# Scaling the axes of a calculation

A model with several parameters can produce a confusing family of curves. Scaling shows which parameters change the shape of a curve and which only stretch it. The method is to measure each axis in a unit made from the model's own parameters, then see whether the curves merge.

Our example is a model of two neighbouring magnetic ions, each with one hole in its $t_{2g}$ orbitals. The hole hops between the ions through the ligands, with amplitude $t_2$, and this couples their magnetic moments. A trigonal distortion shifts one orbital combination by an energy $\Delta$ and switches on a coupling $\Gamma'$, which links the $x$ or $y$ component of one moment to the $z$ component of the other. Three more energies enter: the spin-orbit coupling $\lambda$, the Hund coupling $J_H$ and the repulsion $U$ between two holes on one ion.

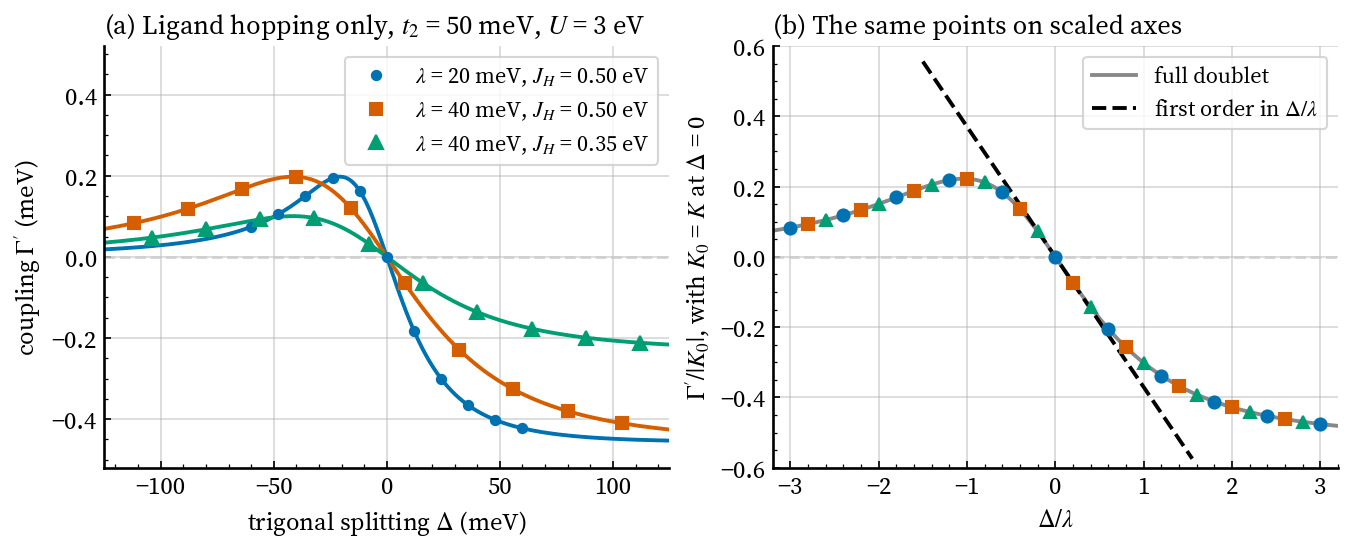

**Find what each setting does.** In panel (a), compare the summits on the left. Going from blue to orange changes only $\lambda$: the summit moves sideways and keeps its height. Going from orange to green changes only $J_H$: the summit changes height and stays in place. This suggests $\lambda$ as the horizontal unit, and a vertical unit that contains $J_H$.

**Justify the horizontal unit.** Spin-orbit coupling and distortion compete to shape the hole's state. If both energies are doubled, every energy level of the ion doubles, but the mixture of orbitals in each state stays the same. The mixture therefore depends only on $\Delta/\lambda$.

**Choose the vertical unit.** When a hole hops, two holes briefly share an ion. The energies of that intermediate state give every anisotropic coupling in this model the same prefactor. We can therefore borrow the unit from another coupling: $K$, the extra coupling between the two $z$ components, taken without distortion. Its size is

$$|K_0|=\frac{8}{3}\,\frac{J_H t_2^2}{(U-3J_H)(U-J_H)}.$$

For $J_H=0.50$ eV this is 0.89 meV. You can check it on the figure: divide the height of the orange summit in (a) by the height of the summit in (b).

The formula also explains how strongly $J_H$ acts. Lowering it from 0.50 to 0.35 eV is a cut of 30%, yet the green summit is only about half as high as the orange one. The numerator shrinks while both factors in the denominator grow:

$$0.70\times\frac{1.50}{1.95}\times\frac{2.50}{2.65}\approx0.51.$$

**Test the choice.** In panel (b) the three sets of markers interleave along one grey curve, each filling gaps left by the others. No parameter was fitted to bring them together.

**Use the result.** The grey curve now answers questions about settings that were never drawn. Take $\lambda=30$ meV, $\Delta=60$ meV and $J_H=0.50$ eV, with $t_2$ and $U$ unchanged. Find the matching ratio on the horizontal axis of (b), read the curve there and multiply by 0.89 meV. You should get $\Gamma'\approx-0.38$ meV.

Scaling also tells us what a "small" distortion is. The dashed line is the first-order approximation, $\Gamma'/|K_0|=-\tfrac{10}{27}\,\Delta/\lambda$. Consider $\Delta=-20$ meV. With the orange settings this lies at $-0.5$ on the scaled axis, where the line is only slightly too high. With the blue settings the same distortion lies at $-1$, and the line overshoots the curve by about two thirds. The number of meV alone cannot tell you whether the approximation is safe; the ratio can.

**Know what would break the collapse.** The curves merge exactly because this calculation neglects $\lambda$ and $\Delta$ in the energy of the intermediate state, where they are small beside $U-3J_H$. Keeping them would bring in further ratios, such as $\lambda/(U-3J_H)$, and the markers would in general no longer share one curve. Direct hopping between the ions would likewise add ratios of hopping amplitudes. A single curve on two scaled axes means that one ratio controls the shape; each further ratio that matters can turn that curve into a family again.